# Weighing the nuclear charge by a power of r

Three atoms have lost their names. For each, the Dirac equation was solved for a $p$ electron at zero energy around a bare point nucleus. The curves show the local power of $r$ in the large radial component $P(r)$. Very close in, $P\propto r^s$ with $s^2=\kappa^2-(Z/137)^2$, where $\kappa^2=1$ for $p_{1/2}$ and $4$ for $p_{3/2}$.

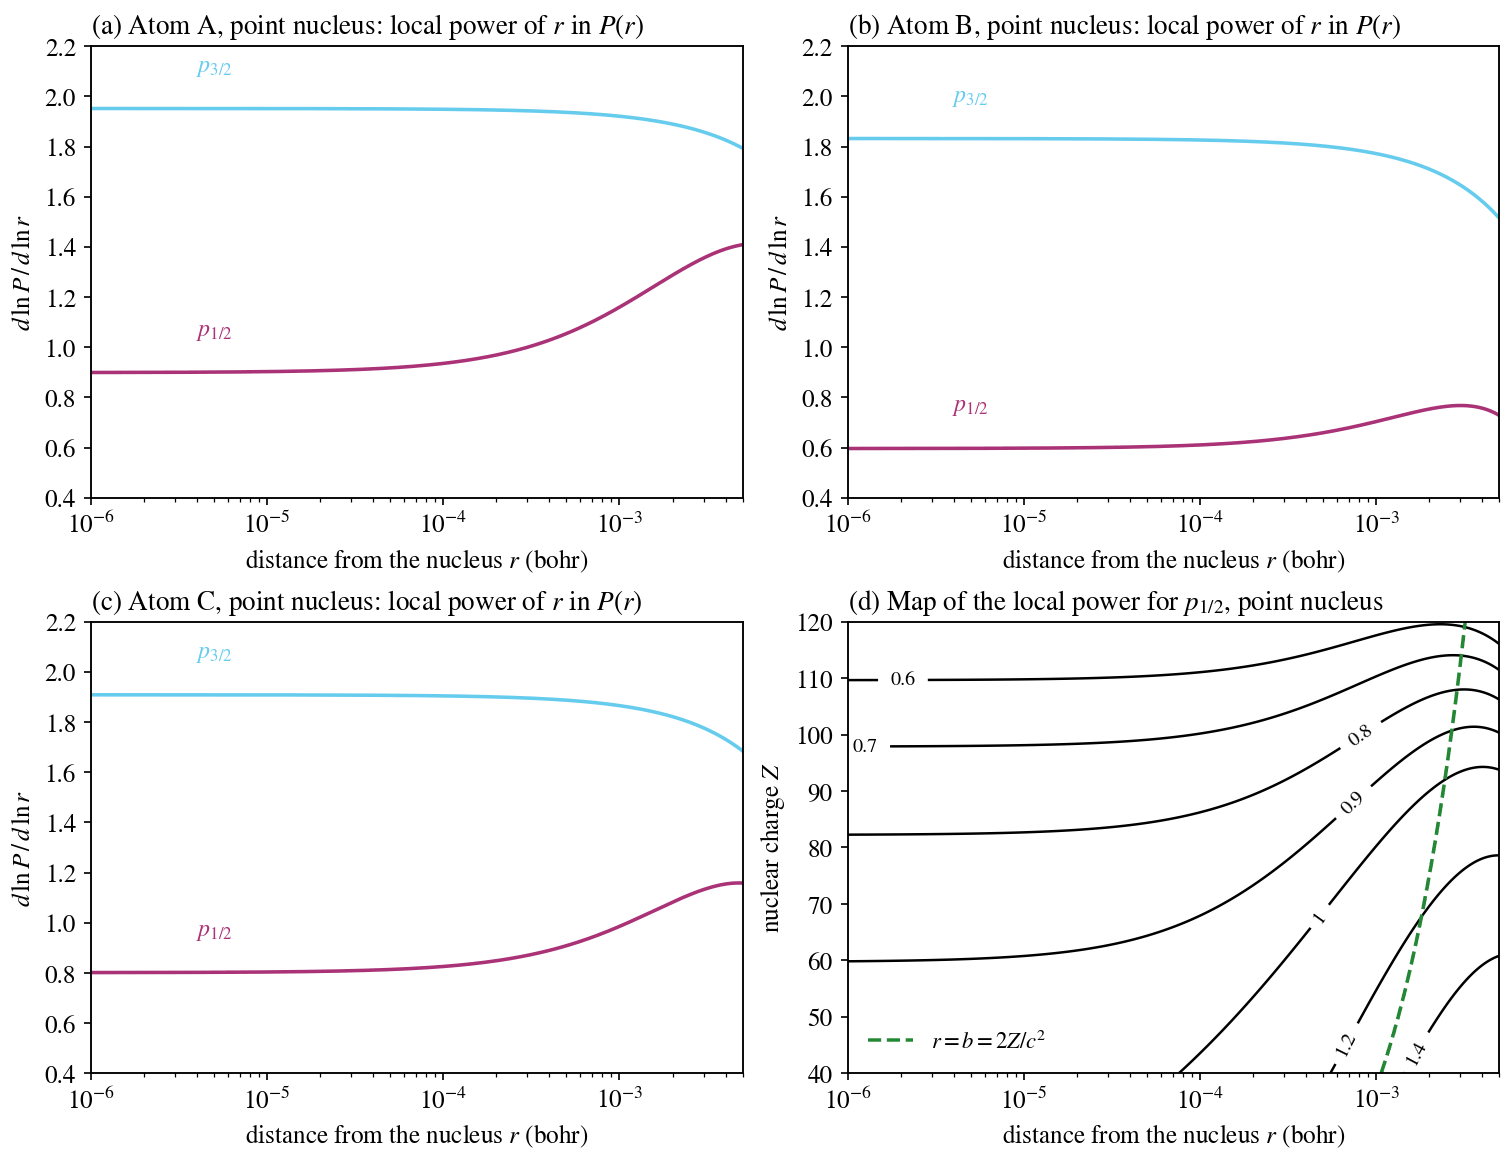

**1. What is the charge of atom A?**

The magenta curve starts flat at 0.90, so $Z=137\sqrt{1-0.90^2}\approx60$: neodymium.

**2. In atom B, which curve fixes $Z$ more sharply?**

Differentiating gives $|ds/dZ|=Z/(137^2 s)$. Both curves share one $Z$, so the lower plateau responds more strongly, by the ratio of the two heights. A reading error of 0.01 shifts $Z$ by about 1 on the magenta curve and about 3 on the blue one. The magenta plateau gives $Z\approx110$.

**3. Can you find atom C's charge without using its plateau?**

Find the radius where its magenta curve crosses 0.9. In panel (d), go to that radius on the 0.9 contour and read the height: $Z\approx82$, lead. The radius is indispensable, since the same contour runs from $Z\approx60$ to just above 100.

**4. A real lead nucleus has a radius of about $1.3\times10^{-4}$ bohr, and inside it $P\propto r^2$, so the plateau is lost. Can the formula be used at $10^{-3}$ bohr instead?**

No. Atom C's magenta curve reads about 0.98 there, and the formula would return $137\sqrt{1-0.98^2}\approx27$. It needs $r\ll b=2Z/c^2$ ($c=274$ in Rydberg units), and at $Z=82$ the green dashed line lies only about twice as far out as the reading point. The map includes this change of power and still leads to 82. For a real nucleus that map is an approximation, which improves with distance as the distortion left by the nuclear interior fades.